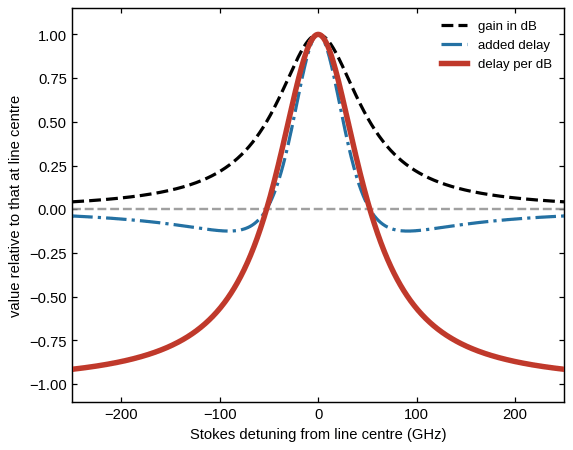

**Problem.** Two identical silicon waveguides amplify weak Stokes signals by Raman scattering from a continuous pump. Signal A sits at line centre, signal B 100 GHz above it. Each pump is set so that its signal gains 2 dB. At line centre, the calculated delay is 0.349 ps per dB. Many would expect equal gain from the same Raman line to bring equal delay. Does it?

The curves are calculated for a Lorentzian gain line. Count only the Raman gain, before pump-induced losses, and take pulses of 100 ps or longer, whose spectra are narrow compared with the line.

**Step 1: pump.** Read the black dashed curve at 100 GHz. The reciprocal of that reading is the factor by which B's pump power, integrated along the guide, must exceed A's. It lies between four and five.

**Step 2: delay.** Since the gains are now equal, the red curve decides. For A it stands at 1:

$$\tau_A = 2 \times 0.349\ \text{ps} \approx 0.70\ \text{ps}.$$

For B it reads about $-0.57$:

$$\tau_B \approx -0.57 \times 0.70\ \text{ps} \approx -0.40\ \text{ps}.$$

B's pulse leaves *earlier* than it would with the pump off. The stronger pump restores the gain, but it enlarges the advance along with it.

**Step 3: the rule.** Let $x$ be the detuning divided by the half width of the line. The gain in dB follows $g = 1/(1+x^2)$, and the phase follows $x/(1+x^2)$. Delay is the slope of the phase against frequency, so the delay per dB, relative to line centre, is

$$r = \frac{1-x^2}{1+x^2} = 2g - 1.$$

Double your black reading from Step 1, subtract one, and you land on the red curve.

**Result.** Gain comes without delay where the black curve has fallen to half; find that detuning where red crosses the grey line. Far out, $g \to 0$ and $r \to -1$: a decibel earned in the wings advances a pulse almost as much as a decibel at the centre delays it.